Gate-area averaging of oxide thickness roughness: threshold spread of a 20 nm gate

PROBLEM

A planar n-channel bulk transistor has a square metal gate of side L over a model HfO₂ layer. The layer's thickness is t₀ + δt(x, y), where δt has zero mean over an ensemble of devices and the correlation

⟨δt(r) δt(r′)⟩ = σ_t² exp(−|r − r′|²/c²).

Data:
• gate side L = 20 nm
• correlation length c = 10 nm
• rms thickness roughness σ_t = 0.1 nm (assumed)
• relative permittivity of the layer κ = 20 (assumed)
• depletion charge at threshold, as acceptors per area, N_d = 5 × 10¹² cm⁻² (assumed)

Premises:
• Electrostatics is one-dimensional at each point (x, y).
• Work function, doping, mobility and interlayer are uniform. There is no fixed charge in or at the insulators.
• At threshold the inversion charge is left out of the charge balance.
• Threshold V_T is the gate voltage at which the source–drain conductance G reaches a fixed value, for drain voltage V_D → 0.
• All results are to first order in δt.

Find:
(a) the standard deviation σ_VT as a formula;
(b) its value for the data;
(c) the factor by which the large-gate limit of the formula misses this value;
(d) the gate side at which σ_VT = 1.5 mV, with all else unchanged.

SOLUTION

(a) Formula

Step 1: local electrostatics.
Let ψ be the surface potential, ε = κε₀, and C_i the interlayer capacitance per area. The voltage drops add up to

V_G = V_FB + ψ + |Q_d(ψ)| (t/ε + 1/C_i).

Vary about the uniform device at threshold, with m = ∂V_G/∂ψ at fixed t:

δV_G = m δψ + (|Q_d|/ε) δt.

The interlayer enters m but not the coefficient of δt.

Step 2: from local potential to device conductance.
For V_D → 0 the channel is an ohmic sheet of local conductance s(ψ). With φ the quasi-Fermi potential, the dissipated power is

G V_D² = ∫ s |∇φ|² dA.

Put s = s₀ + δs and φ = φ₀ + δφ. The term linear in δφ is 2∫ s₀ ∇φ₀·∇δφ dA. Integrate it by parts:
• inside the sheet, ∇·(s₀∇φ₀) = 0;
• at the contacts, δφ = 0;
• at the side edges, no current crosses.
So this term vanishes. The unperturbed field is uniform, |∇φ₀| = V_D/L, which leaves

δG = (1/L²) ∫ δs dA = s′(ψ) · (area mean of δψ).

Step 3: threshold shift.
Fixed G means δG = 0, so the area mean of δψ is zero. The gate is an equipotential, so δV_G is the same everywhere. Average the relation of step 1 over the gate:

δV_T = (|Q_d|/ε) δt̄, with δt̄ = (1/L²) ∫ δt dA.

Step 4: variance of the mean thickness.

⟨δt̄²⟩ = (σ_t²/L⁴) ∫∫ exp(−|r − r′|²/c²) dA dA′.

The exponential splits into an x factor and a y factor. Both give the same double integral, so ⟨δt̄²⟩ = σ_t² f² with

f = (1/L²) ∫₀ᴸ ∫₀ᴸ exp(−(x − x′)²/c²) dx dx′.

The variance carries f², one factor f per direction. The standard deviation therefore carries f to the first power.

Step 5: the integral.
Pairs with separation u = |x − x′| have weight 2(L − u) du:

f = (2/L²) ∫₀ᴸ (L − u) exp(−u²/c²) du.

The two parts are

∫₀ᴸ exp(−u²/c²) du = (√π/2) c erf(L/c),
∫₀ᴸ u exp(−u²/c²) du = (c²/2) [1 − exp(−L²/c²)].

Result:

σ_VT = (|Q_d|/ε) σ_t f,
f = √π (c/L) erf(L/c) − (c/L)² [1 − exp(−L²/c²)].

Limits:
• L/c → 0: f → 1. The gate sees one thickness, and nothing averages out.
• L/c → ∞: f → √π c/L. The spread falls as 1/L, that is, as one over the square root of the gate area.

(b) Value

Depletion charge per area:
|Q_d| = qN_d = 8.01 × 10⁻⁷ C/cm².

Permittivity:
ε = κε₀ = 1.77 × 10⁻¹² F/cm.

Threshold change per unit thickness:
|Q_d|/ε = 4.52 × 10⁵ V/cm = 45.2 mV/nm.

Spread without averaging:
(|Q_d|/ε) σ_t = 45.2 mV/nm × 0.1 nm = 4.52 mV.

Averaging factor, with L/c = 20 nm / 10 nm = 2:
• first term: √π (c/L) erf(L/c) = 0.8821
• second term: (c/L)² [1 − exp(−L²/c²)] = 0.2454
• f = 0.8821 − 0.2454 = 0.6367

Threshold spread:
σ_VT = 4.52 mV × 0.6367 = 2.88 mV.

Equivalent count: the mean of N independent thicknesses, each of standard deviation σ_t, has standard deviation σ_t/√N. Matching this to σ_t f gives N = 1/f² = 2.47. In this sense the gate averages over 2.47 independent patches.

(c) Large-gate limit

f_∞ = √π c/L = 0.8862.

This would give σ_VT = 4.01 mV, too large by the factor f_∞/f = 1.39.

The sign of the error holds for every L: since erf(L/c) < 1 and the subtracted term is positive, f < √π c/L.

As the gate grows, σ_VT falls away from the unaveraged value (|Q_d|/ε) σ_t and approaches the large-gate limit from below. The plot shows σ_VT against the gate side L, with c = 10 nm, σ_t = 0.1 nm, κ = 20 and N_d = 5 × 10¹² cm⁻² held fixed. At the marked gate side of 20 nm, the full formula still lies visibly below both limiting lines.

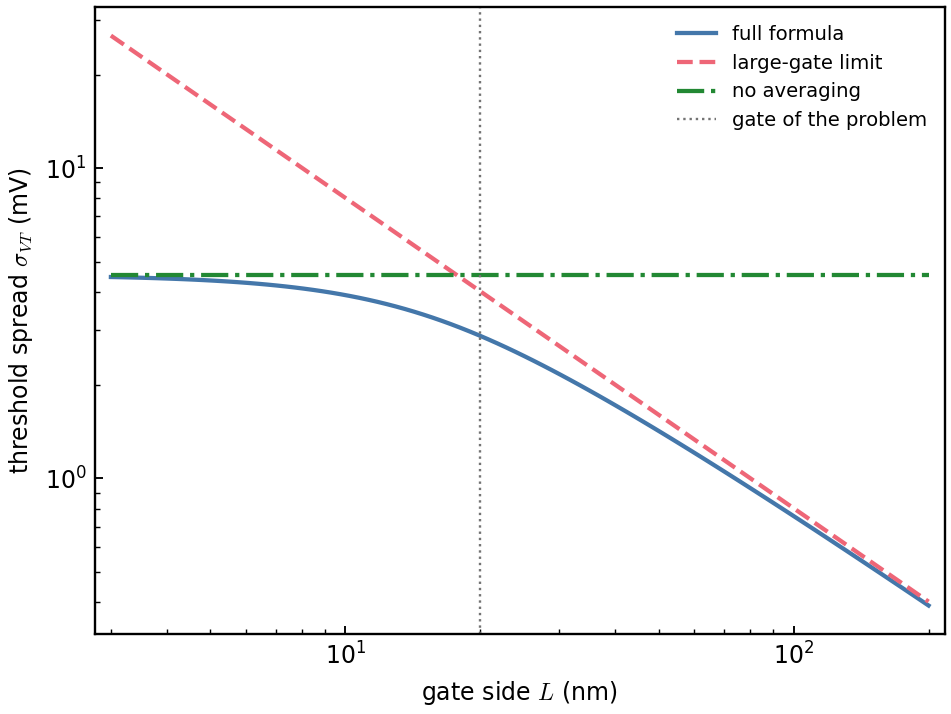

(d) Gate side for σ_VT = 1.5 mV

Required averaging factor:
f = 1.5 mV / 4.52 mV = 0.3316.

Write λ = L/c. With u = Ls, step 5 reads

f = 2 ∫₀¹ (1 − s) exp(−λ²s²) ds.

The integrand falls with λ for every s between 0 and 1, so f falls steadily and there is one solution.

Trial solution: set erf(λ) = 1 and exp(−λ²) = 0. Then

f = √π/λ − 1/λ², or fλ² − √π λ + 1 = 0.

The larger root is

λ = [√π + √(π − 4f)]/(2f) = 4.7044.

Check: a numerical root of the full expression for f gives λ = 4.7044. As the solution is unique, the smaller root of the quadratic is discarded.

Gate side:
L = λc = 4.7044 × 10 nm = 47.0 nm.

ANSWERS

(a) σ_VT = (|Q_d|/ε) σ_t f, with f from step 5
(b) σ_VT = 2.88 mV
(c) too large by a factor of 1.39
(d) L = 47.0 nm

The numbers in (b) and (d) belong to the model with the assumed σ_t, κ and N_d. The factor in (c) depends on L/c alone.